# Three bonding parameters of Ni(H₂O)₆²⁺ from five d levels

**Lecturer:** Take a model of $[\mathrm{Ni(H_2O)_6}]^{2+}$ with nickel at the origin and six equal Ni–O distances. Two waters lie on the $\pm z$ axis, with their molecular planes in the $xz$ plane. The other four oxygens lie in the $xy$ plane at azimuths $\pm\alpha$ and $\pi\pm\alpha$, and each of these waters has a molecular plane containing its bond and the $z$ axis. The oxygens form a regular octahedron at $\alpha=\pi/4$. Here $\alpha$ is 40°, with a standard deviation $s_\alpha$ of 0.2°.

The table lists the eigenvalues of the one-electron ligand-field matrix of the d shell, as a calculation that separates off the electron repulsion would give them. All these data are made for the exercise and rounded. Energies are wavenumbers, counted from an unknown common zero. Each has a standard deviation $s$ of 20 cm⁻¹, rounding included, and all errors are independent.

| Level | Orbital character | Energy (cm⁻¹) |
|---|---|---|
| $E_{xz}$ | $xz$ | 470 |
| $E_{yz}$ | $yz$ | 1620 |
| $E_{xy}$ | $xy$ | 9950 |
| $E_-$ | lower mixture of $z^2$ and $x^2-y^2$ | 3050 |
| $E_+$ | upper mixture of $z^2$ and $x^2-y^2$ | 10340 |

Find the σ parameter and the two π parameters of the model's water, with their errors.

**Student:** Those parameters mean nothing to me until you say what is assumed.

## The matrix and its trace

**Lecturer:** Give each ligand local axes: $z'$ along the bond, $x'$ in the molecular plane and $y'$ normal to it. The local d functions, labelled $\lambda$, are $\sigma$ ($z'^2$), $\pi x$ ($x'z'$), $\pi y$ ($y'z'$) and two of type $\delta$. The angular overlap model rests on three premises:

1. One ligand's perturbation is diagonal in its local functions, with entries $e_\sigma,e_{\pi x},e_{\pi y},e_\delta,e_\delta$. A positive entry raises the orbital.
2. The perturbations of the ligands add within the d shell.
3. The entries depend on the kind of ligand and its distance, but not on its direction or twist. Our six waters therefore share one set.

Write $e_\parallel=e_{\pi x}$ and $e_\perp=e_{\pi y}$. The water is anisotropic if these differ. On the unit sphere, take the orthogonal functions of equal norm

$$d=\left(\tfrac12(3z^2-1),\ \sqrt3\,xz,\ \sqrt3\,yz,\ \tfrac{\sqrt3}{2}(x^2-y^2),\ \sqrt3\,xy\right).$$

Expand them in the local functions of ligand $L$ as $d_i=\sum_\lambda F^L_{i\lambda}d'_\lambda$. The first two premises then give

$$V_{ij}=\sum_L\sum_\lambda e^L_\lambda\,F^L_{i\lambda}F^L_{j\lambda}.\tag{1}$$

**Student:** You have hidden all the work in $F$.

**Lecturer:** Evaluate the expansion in the ligand's direction $(\theta,\varphi)$, where $x'=y'=0$. There $d'_\sigma=1$ and the other four local functions vanish. So $F_{i\sigma}$ is the value of $d_i$ in that direction:

$$F_\sigma=\left(\tfrac12(3\cos^2\theta-1),\ \tfrac{\sqrt3}{2}\sin2\theta\cos\varphi,\ \tfrac{\sqrt3}{2}\sin2\theta\sin\varphi,\ \tfrac{\sqrt3}{2}\sin^2\theta\cos2\varphi,\ \tfrac{\sqrt3}{2}\sin^2\theta\sin2\varphi\right).$$

At the same point, $\sqrt3\,x'z'$ is the one local function with a slope along $x'$, and $\sqrt3\,y'z'$ the one with a slope along $y'$. For our waters $x'$ points along increasing $\theta$, provided we take $\varphi=0$ for the axial pair. Hence $F_{\pi x}=\partial_\theta F_\sigma/\sqrt3$ and $F_{\pi y}=\partial_\varphi F_\sigma/(\sqrt3\sin\theta)$, extended to the poles by continuity:

$$F_{\pi x}=\left(-\tfrac{\sqrt3}{2}\sin2\theta,\ \cos2\theta\cos\varphi,\ \cos2\theta\sin\varphi,\ \tfrac12\sin2\theta\cos2\varphi,\ \tfrac12\sin2\theta\sin2\varphi\right),$$

$$F_{\pi y}=\left(0,\ -\cos\theta\sin\varphi,\ \cos\theta\cos\varphi,\ -\sin\theta\sin2\varphi,\ \sin\theta\cos2\varphi\right).$$

A rotation maps the d functions into combinations of one another and preserves their overlap integrals, so $F$ is an orthogonal matrix. Each column has $\sum_iF_{i\lambda}^2=1$, and (1) yields the sum rule

$$\operatorname{tr}V=\sum_L\left(e^L_\sigma+e^L_{\pi x}+e^L_{\pi y}+2e^L_\delta\right),\tag{2}$$

whatever the directions and twists of the ligands.

**Student:** Then I add the five entries of the table and have one combination of parameters already.

**Lecturer:** Each entry is an eigenvalue of $V$ plus an unknown constant $E_0$. Your sum is $\operatorname{tr}V+5E_0$, so it brings one equation and one new unknown. The parameters must come from the four independent differences.

Orthogonality has a second consequence. Since $\sum_\lambda F_{i\lambda}F_{j\lambda}=\delta_{ij}$, adding one constant to all five local energies adds a multiple of the unit matrix to $V$, which $E_0$ absorbs. We therefore set $e_\delta=0$ as a convention. The other three parameters are then measured from $e_\delta$, and the δ columns drop out.

## Why the complex is bent

**Student:** With the columns in hand, I can do the sum. Each axial water puts $e_\sigma$ on $z^2$, $e_\parallel$ on $xz$ and $e_\perp$ on $yz$. For the equatorial ones I set $\theta=\pi/2$, and terms odd in $\varphi$ cancel in pairs. With $c=\cos2\alpha$, three orbitals stay unmixed:

$$V_{xz,xz}=(4+2c)\,e_\parallel,\qquad V_{yz,yz}=2e_\perp+2(1-c)\,e_\parallel,$$

$$V_{xy,xy}=3(1-c^2)\,e_\sigma+4c^2e_\perp.$$

The pair $z^2$, $x^2-y^2$ forms the block

$$\begin{pmatrix}3e_\sigma&-\sqrt3\,c\,e_\sigma\\-\sqrt3\,c\,e_\sigma&3c^2e_\sigma+4(1-c^2)\,e_\perp\end{pmatrix}.\tag{3}$$

The diagonal adds up to $6(e_\sigma+e_\perp+e_\parallel)$, as (2) demands. But why not take the regular octahedron and be rid of the mixing?

**Lecturer:** Put $c=0$. The orbitals $z^2$ and $xy$, which point at the ligands in these axes, both lie at $3e_\sigma$. The other three lie at $4e_\parallel$, $2(e_\perp+e_\parallel)$ and $4e_\perp$. Every difference is then a combination of two quantities,

$$\Delta=3e_\sigma-2(e_\perp+e_\parallel),\qquad \eta=e_\perp-e_\parallel.$$

Here $\Delta$ is the octahedral gap between the upper pair and the mean of the lower three, and $\eta$ is the π anisotropy. If you add $(4t,3t,3t)$ to $(e_\sigma,e_\perp,e_\parallel)$, all five levels rise by $12t$ and no difference changes. At $c=0$ no improvement in precision could determine $t$. The bend is what makes it visible.

## The inversion

**Student:** At the price of a square root in $E_\pm$, which makes the problem nonlinear.

**Lecturer:** Their sum has no square root. Subtract the three unmixed levels from the trace (2), and the two mixed eigenvalues add up to $3(1+c^2)e_\sigma+4(1-c^2)e_\perp$. Now form three combinations from which $E_0$ cancels:

$$A=E_{yz}-E_{xz},\qquad B=E_{xy}-\tfrac12(E_{xz}+E_{yz}),\qquad C=E_++E_--E_{xz}-E_{yz}.$$

Keep the definitions of $\Delta$ and $\eta$ for any $c$, so that

$$e_\perp=e_\parallel+\eta,\qquad e_\sigma=\tfrac13(\Delta+2\eta+4e_\parallel).\tag{4}$$

Substituting these in your matrix elements gives

$$A=2\eta-4c\,e_\parallel,\qquad B=(1-c^2)\Delta+(1+2c^2)\eta,\qquad C=(1+c^2)\Delta+(4-2c^2)\eta.$$

The last two contain no $e_\parallel$, and their sum is $2\Delta+5\eta$. With $D=3(1-3c^2)$, the solution for $c\ne0$ and $D\ne0$ is

$$\eta=\frac{(1-c^2)C-(1+c^2)B}{D},\qquad \Delta=\frac{B+C-5\eta}{2},\qquad e_\parallel=\frac{2\eta-A}{4c}.\tag{5}$$

**Student:** Our angle gives $c$ = 0.1736. The combinations $A$, $B$ and $C$ are 1150, 8905 and 11300 cm⁻¹. From (5) I get $\eta$ = 654 cm⁻¹, $\Delta$ = 8466 cm⁻¹ and $e_\parallel$ = 229 cm⁻¹. Then (4) gives $e_\perp$ = 883 cm⁻¹ and $e_\sigma$ = 3563 cm⁻¹.

I distrust $e_\parallel$, though. Its numerator is a difference of just 159 cm⁻¹, built from levels that each carry an error.

## How the errors carry through

**Lecturer:** Then calculate its error. At fixed $c$, every result $X$ is linear in the levels, $X=\sum_kw_{X,k}E_k$. For independent errors of equal variance,

$$\operatorname{cov}(X,Y)=s^2\,w_X\cdot w_Y,\qquad s_X=s\,|w_X|.$$

In the order of the table, the definitions and (5) give

$$w_A=(-1,1,0,0,0),\qquad w_{B+C}=\left(-\tfrac32,-\tfrac32,1,1,1\right),$$

$$w_\eta=\left(-\tfrac16,\ -\tfrac16,\ -\frac{1+c^2}{D},\ \frac{1-c^2}{D},\ \frac{1-c^2}{D}\right).$$

The remaining vectors follow from the same linear relations as the parameters:

$$w_\Delta=\tfrac12(w_{B+C}-5w_\eta),\qquad w_\parallel=\frac{2w_\eta-w_A}{4c},$$

$$w_\perp=w_\parallel+w_\eta,\qquad w_\sigma=\tfrac13(w_\Delta+2w_\eta+4w_\parallel).$$

Because $w_A\cdot w_\eta=0$, the errors of $A$ and $\eta$ are uncorrelated, and

$$s_\eta^2=s^2\left[\frac1{18}+\frac{2(1-c^2)^2+(1+c^2)^2}{D^2}\right],\qquad s_\parallel^2=\frac{4s_\eta^2+2s^2}{16c^2}.\tag{6}$$

These give 13 cm⁻¹ for $\eta$ and 56 cm⁻¹ for $e_\parallel$. As $c\to0$, the errors of $\eta$ and $\Delta$ stay finite, with $s_\eta^2\to7s^2/18$, while

$$(s_\sigma,s_\perp,s_\parallel)\sim\frac{\sqrt2\,s}{9|c|}\,(4,3,3).$$

The errors diverge along the very direction that the regular octahedron cannot detect.

The errors of the three bonding parameters climb ever more steeply as the complex approaches the regular octahedron at $\alpha=\pi/4$, while those of $\Delta$ and $\eta$ level off near 30 and 12 cm⁻¹. Each curve is $s_X=s\,|w_X|$ as a function of $\alpha$, with $s$ = 20 cm⁻¹ and the angle treated as exact. The vertical line marks our complex at 40°.

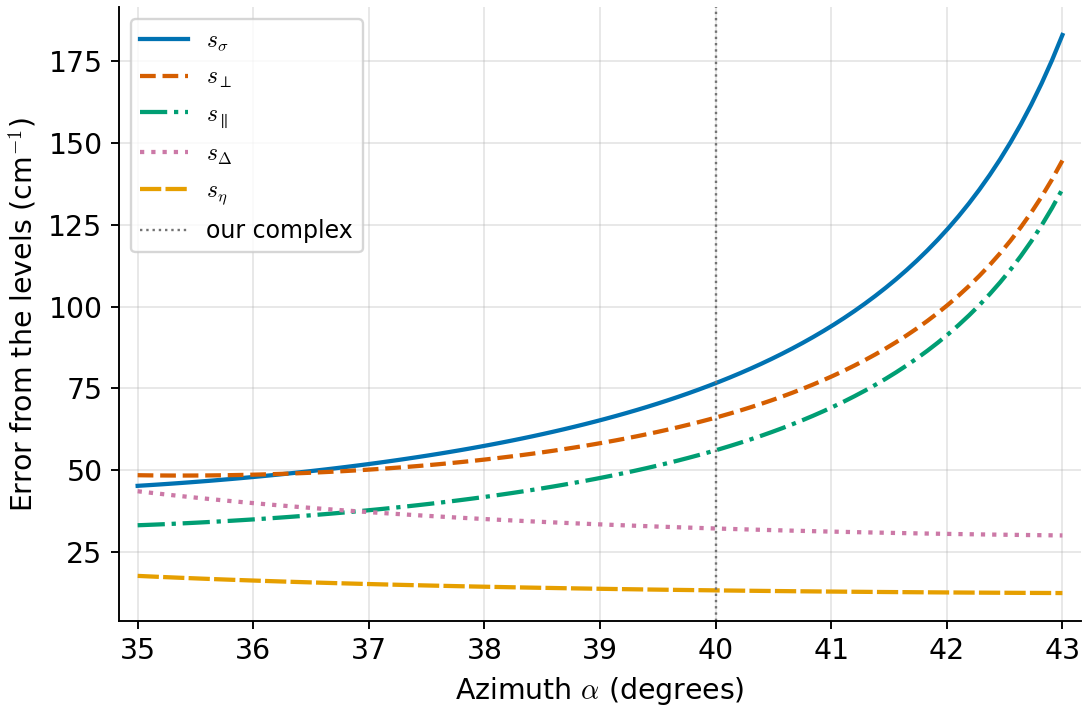

**Student:** Something is inconsistent. I find $s_\sigma$ = 77 cm⁻¹ and $s_\perp$ = 66 cm⁻¹. Adding the errors of the three terms of $\Delta=3e_\sigma-2e_\perp-2e_\parallel$ in quadrature gives 288 cm⁻¹. Yet $s|w_\Delta|$ is 32 cm⁻¹.

**Lecturer:** Your quadrature leaves out the covariances. The correlation coefficient of $e_\sigma$ and $e_\parallel$, for example, is $w_\sigma\cdot w_\parallel/(|w_\sigma||w_\parallel|)$ = 0.994. All three parameters contain the same uncertain $e_\parallel$, in the proportions $4:3:3$, and that part cancels from $\Delta$. The smaller figure is the correct one.

**Student:** You have also treated the angle as known, although you divide by $c$.

**Lecturer:** Differentiate (5) at fixed levels, with a prime now meaning $d/dc$. Using $B+C=2\Delta+5\eta$,

$$\eta'=-\frac{4c(\Delta-2\eta)}{D},\qquad \Delta'=-\tfrac52\eta',\qquad e_\parallel'=\frac{\eta'}{2c}-\frac{e_\parallel}{c}.$$

Equation (4) supplies $e_\perp'$ and $e_\sigma'$. Since $dc/d\alpha=-2\sin2\alpha$, the angle contributes $2|X'\sin2\alpha|\,s_\alpha$ to the standard deviation of $X$, to first order in $s_\alpha$ and with $s_\alpha$ in radians. This error is independent of the level errors, so here quadrature is right. In cm⁻¹:

| Quantity | Value | Error from levels | Error from angle | Total error |
|---|---|---|---|---|
| $\Delta$ | 8466 | 32 | 31 | 45 |
| $\eta$ | 654 | 13 | 13 | 18 |
| $e_\sigma$ | 3563 | 77 | 58 | 96 |
| $e_\perp$ | 883 | 66 | 58 | 88 |
| $e_\parallel$ | 229 | 56 | 45 | 72 |

The anisotropy lies 36 standard deviations from zero, whereas $e_\parallel$ lies 3.2 from zero. The difference between the two π parameters is better determined than either of them.

## The unused difference

**Student:** Three parameters will reproduce any $A$, $B$ and $C$. How could these data have contradicted the model?

**Lecturer:** Through the fourth difference, $E_+-E_-$, which we have not used. The diagonal elements of (3) differ by $(1-c^2)(\Delta-2\eta)$, so the model predicts the splitting

$$W=\sqrt{(1-c^2)^2(\Delta-2\eta)^2+12c^2e_\sigma^2}.$$

Our parameters give 7265 cm⁻¹, and the table gives 7290 cm⁻¹. To first order in the level errors, the prediction has the weight vector

$$w_W=\frac{(1-c^2)^2(\Delta-2\eta)(w_\Delta-2w_\eta)+12c^2e_\sigma w_\sigma}{W}.$$

Its entries for $E_+$ and $E_-$ are equal, so the prediction is uncorrelated with $E_+-E_-$. The level errors alone thus give the residual a standard deviation of $s\sqrt{2+|w_W|^2}$ = 52 cm⁻¹. The residual is 25 cm⁻¹, less than one standard deviation, and the model passes this test.

**Student:** Then I can finally use the sum of the five levels.

**Lecturer:** Yes, to locate the zero. By (2), the mean eigenvalue of $V$ in the convention $e_\delta=0$ is

$$\bar\varepsilon=\tfrac15\operatorname{tr}V=\tfrac65(e_\sigma+e_\perp+e_\parallel).$$

This is 5611 cm⁻¹, with a total error of 306 cm⁻¹ from the same weight vectors and derivatives. The tabulated levels average 5086 cm⁻¹, so $E_0$ is estimated as -525 cm⁻¹. Under our three premises, bending the complex further or twisting its waters at fixed Ni–O distances changes the matrix (1) but leaves the mean of its five eigenvalues at $\bar\varepsilon$.